# Thermal noise of a PMOS current-source load, from saturation to the linear region

## Problem

An amplifier stage consists of an NMOS driver and a long-channel PMOS current source as its load. The PMOS source and n-well are tied to the supply $V_{DD}$, its gate is held at a fixed voltage $V_G$, and its drain is the output node. No dc current leaves the output, so driver and load carry the same dc current. When the output swings towards the supply, the PMOS passes from saturation into its linear region.

**Data**

| Quantity | Value |
|---|---|
| Temperature $T$ | 300 K |
| Supply $V_{DD}$ | 1.8 V |
| PMOS gate voltage $V_G$ | 0.9 V |
| PMOS channel width $W$ | 40 µm |
| PMOS channel length $L$ | 2 µm |
| Noise bandwidth $B$ | 1 MHz |
| Threshold magnitude $\lvert V_T\rvert$ (assumed) | 0.5 V |
| Mobility times oxide capacitance per area, $\mu C_{ox}$ (assumed) | 60 µA/V² |
| Driver transconductance $g_{m,n}$ at the quiescent current (assumed) | 1.2 mA/V |

The quiescent output voltage is 0.9 V. Two points of the upward swing are 1.6 V and 1.7 V, and the end of the swing is $V_{DD}$ itself.

**Questions**

1. Derive the spectral density of the PMOS drain noise current for any drain voltage.
2. Evaluate it at the four output voltages.
3. At an output of 1.6 V, how far off are the two shortcuts $4kTg_{ds}$ and $4kT\cdot\tfrac23 g_m$?
4. Refer the quiescent load noise to the gate of the driver.
5. A redesign must carry the same quiescent current with a drop of 0.2 V across the load. Compare a PMOS at the edge of saturation with one in the linear region that keeps the gate voltage 0.9 V. The ratio $W/L$ is free.

## Conventions and premises

All PMOS voltages are written as positive quantities:

$$V_{SD}=V_{DD}-V_{out},\qquad V_{OV}=V_{DD}-V_G-|V_T| .$$

The coordinate $x$ runs from the source ($x=0$) to the drain ($x=L$). $V(x)$ is the amount by which the channel potential lies below the source potential, so $V(0)=0$ and $V(L)=V_{SD}$ in the linear region. The current $I_D$ is positive from source to drain. Spectral densities are one-sided: the mean square current in a bandwidth $B$ is $S_{id}B$ for a white spectrum.

The model rests on these premises:

- The channel is in strong inversion, and its current is drift current with a constant mobility $\mu$.
- The threshold is the same along the whole channel, so the hole charge per area is $C_{ox}(V_{OV}-V)$.
- The holes have the temperature $T$ of the lattice, and the noise considered is thermal, with $hf\ll kT$.
- The frequency is low enough that the same current flows through every cross-section.
- In saturation the channel ends where $V=V_{OV}$. The region beyond this point takes up no length and adds no noise.

## Solution 1: the noise formula

### The dc channel

Define the local quantity

$$g(V)=\mu W C_{ox}(V_{OV}-V).$$

It is a conductance times a length: a slice of length $\Delta x$ has the conductance $g/\Delta x$. The drain current is

$$I_D=g(V)\frac{dV}{dx}.$$

With $\beta=\mu C_{ox}W/L$, integration along the channel gives

$$I_D=\frac1L\int_0^{V_{SD}}g\,dV=\beta\left(V_{OV}V_{SD}-\frac{V_{SD}^2}{2}\right).$$

At $V_{SD}=0$ the slope of this curve is the zero-bias channel conductance

$$g_{d0}=\beta V_{OV}=\frac{g(0)}{L}.$$

It depends on the gate voltage and not on the drain voltage. The drain voltage enters through

$$\eta=1-\frac{V_{SD}}{V_{OV}}\quad (V_{SD}\le V_{OV}),\qquad \eta=0\quad (V_{SD}>V_{OV}).$$

The saturation voltage is thus $V_{SD,sat}=V_{OV}$, and the current takes the form

$$I_D=\frac{\beta V_{OV}^2}{2}\,(1-\eta^2).$$

### From local noise to drain noise

Hold the gate, source and drain voltages fixed and let each slice have a thermal noise current $i_n(x,t)$ in parallel with its conductance. The channel potential then fluctuates by $\delta V(x,t)$ and the drain current by $\delta i(t)$:

$$I_D+\delta i=g(V+\delta V)\,\frac{d(V+\delta V)}{dx}+i_n .$$

To first order in the fluctuations,

$$\delta i=g\frac{d\,\delta V}{dx}+\frac{dg}{dV}\frac{dV}{dx}\,\delta V+i_n=\frac{d}{dx}\bigl(g\,\delta V\bigr)+i_n .$$

Now integrate from $0$ to $L$. The current fluctuation $\delta i$ does not depend on $x$, and $\delta V$ vanishes at both ends because the terminal voltages are fixed. The derivative term drops out:

$$\delta i=\frac1L\int_0^L i_n\,dx .$$

A slice of length $\Delta x$ therefore contributes its own noise current times $\Delta x/L$. By Nyquist's theorem, the slice current has the spectral density $4kT\,g/\Delta x$. Different slices are independent, so their contributions add as

$$S_{id}=\sum\left(\frac{\Delta x}{L}\right)^2\frac{4kT\,g}{\Delta x}\;\longrightarrow\;\frac{4kT}{L^2}\int_0^L g\,dx .$$

### The average over the channel

Let $u=g/g(0)=1-V/V_{OV}$ be the local hole charge relative to its value at the source. It falls from $1$ at the source to $\eta$ at the drain. Since $g(0)=g_{d0}L$,

$$S_{id}=4kT\,\gamma\,g_{d0},\qquad \gamma=\frac1L\int_0^L u\,dx .$$

The factor $\gamma$ is the mean hole charge of the channel divided by the hole charge at the source.

To find $u(x)$, integrate $I_D\,dx=g\,dV$ from the source to $x$:

$$I_D\,x=\frac{\beta L V_{OV}^2}{2}(1-u^2).$$

Division by the same relation at $x=L$ gives

$$\frac xL=\frac{1-u^2}{1-\eta^2},\qquad \frac{dx}{L}=-\frac{2u\,du}{1-\eta^2}.$$

Hence

$$\gamma=\frac{2}{1-\eta^2}\int_\eta^1u^2\,du=\frac23\,\frac{1-\eta^3}{1-\eta^2}.$$

Cancelling the common factor $1-\eta$ leaves the result

$$\boxed{S_{id}=4kT\gamma g_{d0},\qquad \gamma=\frac23\,\frac{1+\eta+\eta^2}{1+\eta}}$$

At $V_{SD}=0$, $\eta=1$ and $\gamma=1$. The expression is then $4kTg_{d0}$, the Nyquist noise of the channel in equilibrium. In saturation, the limit $\eta\to0$ gives $\gamma=2/3$. Between these ends

$$\frac{d\gamma}{d\eta}=\frac23\,\frac{\eta(2+\eta)}{(1+\eta)^2}>0\qquad(0<\eta<1),$$

so $\gamma$ falls steadily as $V_{SD}$ rises from zero to $V_{OV}$.

## Solution 2: numbers along the output swing

The overdrive is $V_{OV}$ = 1.8 V − 0.9 V − 0.5 V = 0.40 V. The other constants of the device are

- $\beta$ = (60 µA/V²)(40 µm)/(2 µm) = 1.20 mA/V²,
- $g_{d0}=\beta V_{OV}$ = (1.20 mA/V²)(0.40 V) = 0.480 mA/V.

At the quiescent output, $V_{SD}$ = 0.90 V exceeds $V_{OV}$, so the PMOS is saturated and $\eta=0$. Its current is $\beta V_{OV}^2/2$ = 96 µA.

At an output of 1.6 V, the drop is $V_{SD}$ = 0.20 V and

$\eta$ = 1 − (0.20 V)/(0.40 V) = 0.50, which gives $\gamma$ = 0.778.

The unit of the spectral density follows from J · A/V = C · A = A² s = A²/Hz. The last column of the table is the rms current $\sqrt{S_{id}B}$.

| $V_{out}$ (V) | $V_{SD}$ (V) | $\eta$ | $I_D$ (µA) | $\gamma$ | $S_{id}$ (A²/Hz) | rms noise (nA) |
|---|---|---|---|---|---|---|
| 0.9 | 0.90 | 0 | 96 | 0.667 | 5.30 × 10⁻²⁴ | 2.30 |
| 1.6 | 0.20 | 0.50 | 72 | 0.778 | 6.19 × 10⁻²⁴ | 2.49 |
| 1.7 | 0.10 | 0.75 | 42 | 0.881 | 7.01 × 10⁻²⁴ | 2.65 |
| 1.8 | 0 | 1 | 0 | 1 | 7.95 × 10⁻²⁴ | 2.82 |

The noise current rises while the dc current falls. The gate voltage fixes $g_{d0}$, and a smaller drain drop leaves more holes near the drain, which raises the channel average $\gamma$. From saturation to zero drop, $S_{id}$ grows by the factor $1/(2/3)=3/2$.

## Solution 3: two shortcuts that fail in the linear region

Differentiating the linear-region current gives the two small-signal parameters

$$g_{ds}=\frac{\partial I_D}{\partial V_{SD}}=\beta(V_{OV}-V_{SD})=\eta\,g_{d0},$$

$$g_m=\frac{\partial I_D}{\partial V_{OV}}=\beta V_{SD}=(1-\eta)\,g_{d0}.$$

**Output conductance.** The shortcut $4kTg_{ds}$ replaces $\gamma$ by $\eta$. The difference is

$$\gamma-\eta=\frac{(1-\eta)(2+\eta)}{3(1+\eta)},$$

which is positive for $0\le\eta<1$. The shortcut is right at zero drain drop and too low at every other drop. At an output of 1.6 V it gives 3.98 × 10⁻²⁴ A²/Hz, a fraction 0.643 of the correct value.

**Transconductance.** The shortcut $4kT\cdot\tfrac23g_m$ replaces $\gamma$ by $\tfrac23(1-\eta)$. It is right in saturation, where $g_m=\beta V_{OV}=g_{d0}$. In the linear region it is too low, because $\gamma$ grows with $\eta$ while $1-\eta$ shrinks. At an output of 1.6 V it gives 2.65 × 10⁻²⁴ A²/Hz, a fraction 0.429 of the correct value.

Replacing $\gamma$ by $\eta$ or by $\tfrac23(1-\eta)$ gives the two shortcut curves, plotted with the full result against the drain drop at fixed gate voltage, all in units of $4kTg_{d0}$. The output-conductance shortcut meets the full result only at zero drop, and the transconductance shortcut joins it only at the edge of saturation. Between these two points both shortcuts lie below it.

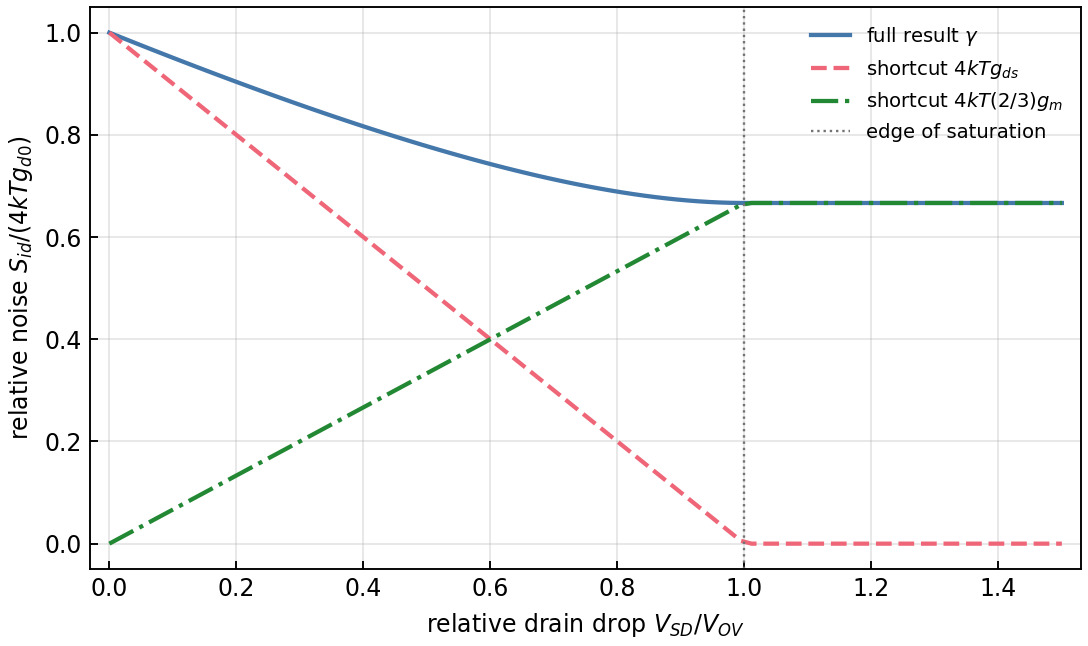

## Solution 4: load noise at the driver gate

A small voltage $v$ at the driver gate produces the current $g_{m,n}v$ at the output node. The load noise current enters the same node. The gate voltage that would produce the same current noise has the spectral density

$$S_v=\frac{S_{id}}{g_{m,n}^2}.$$

At the quiescent point this is

$S_v$ = (5.30 × 10⁻²⁴ A²/Hz)/(1.2 mA/V)² = 3.68 × 10⁻¹⁸ V²/Hz.

Over the bandwidth of 1 MHz the load contributes 1.92 µV rms at the driver gate.

## Solution 5: the same current with less voltage

### Noise at fixed current and drop

Now $I_D$ and $V_{SD}$ are fixed, while $V_{OV}$ and $W/L$ may change. For $V_{SD}\le V_{OV}$, the relations $I_D=g_{d0}V_{OV}(1-\eta^2)/2$ and $V_{OV}=V_{SD}/(1-\eta)$ give

$$g_{d0}=\frac{2I_D}{V_{SD}(1+\eta)} .$$

Insertion into the noise formula yields

$$S_{id}=4kT\,\frac{I_D}{V_{SD}}\,\Phi(\eta),\qquad \Phi=\frac43\,\frac{1+\eta+\eta^2}{(1+\eta)^2}=\frac43\left[1-\frac{\eta}{(1+\eta)^2}\right].$$

The fraction $\eta/(1+\eta)^2$ has the derivative $(1-\eta)/(1+\eta)^3$, so it grows from $0$ to $1/4$ as $\eta$ goes from $0$ to $1$. Thus $\Phi$ falls from $4/3$ at the edge of saturation to $1$ in the limit of a very large overdrive. That limit is the noise of a resistor $V_{SD}/I_D$.

The price is output conductance:

$$g_{ds}=\eta g_{d0}=\frac{I_D}{V_{SD}}\,\frac{2\eta}{1+\eta}.$$

### The two designs

Both designs carry 96 µA with a drop of 0.2 V. Their ratio $W/L$ follows from

$$\frac WL=\frac{2I_D}{\mu C_{ox}V_{OV}^2(1-\eta^2)} .$$

The driver is assumed to stay saturated with the same $g_{m,n}$ and with zero output conductance. The low-frequency voltage gain of the unloaded stage then has the magnitude $g_{m,n}/g_{ds}$.

| | Edge of saturation | Linear region |
|---|---|---|
| $V_{OV}$ (V) | 0.2 | 0.40 |
| $\eta$ | 0 | 0.50 |
| $W/L$ | 80 | 26.7 |
| $\Phi$ | 1.33 | 1.04 |
| $S_{id}$ (A²/Hz) | 1.06 × 10⁻²³ | 8.25 × 10⁻²⁴ |
| $g_{ds}$ (mA/V) | 0 | 0.320 |
| Gain magnitude | no finite limit in this model | 3.75 |

The linear-region design has 0.778 times the noise spectral density of the edge design and a smaller $W/L$, but its output conductance limits the gain to 3.75. For a load that must provide high gain, the edge design is the choice of the two.

Both designs are noisier than the original load, which carries the same current in saturation with $V_{OV}$ = 0.40 V. In saturation $g_{d0}=2I_D/V_{OV}$, and therefore

$$S_{id}=\frac{16}{3}\,\frac{kT\,I_D}{V_{OV}} .$$

At fixed current, halving the overdrive of a saturated load doubles its noise spectral density. The edge design pays this factor: 1.06 × 10⁻²³ A²/Hz against 5.30 × 10⁻²⁴ A²/Hz.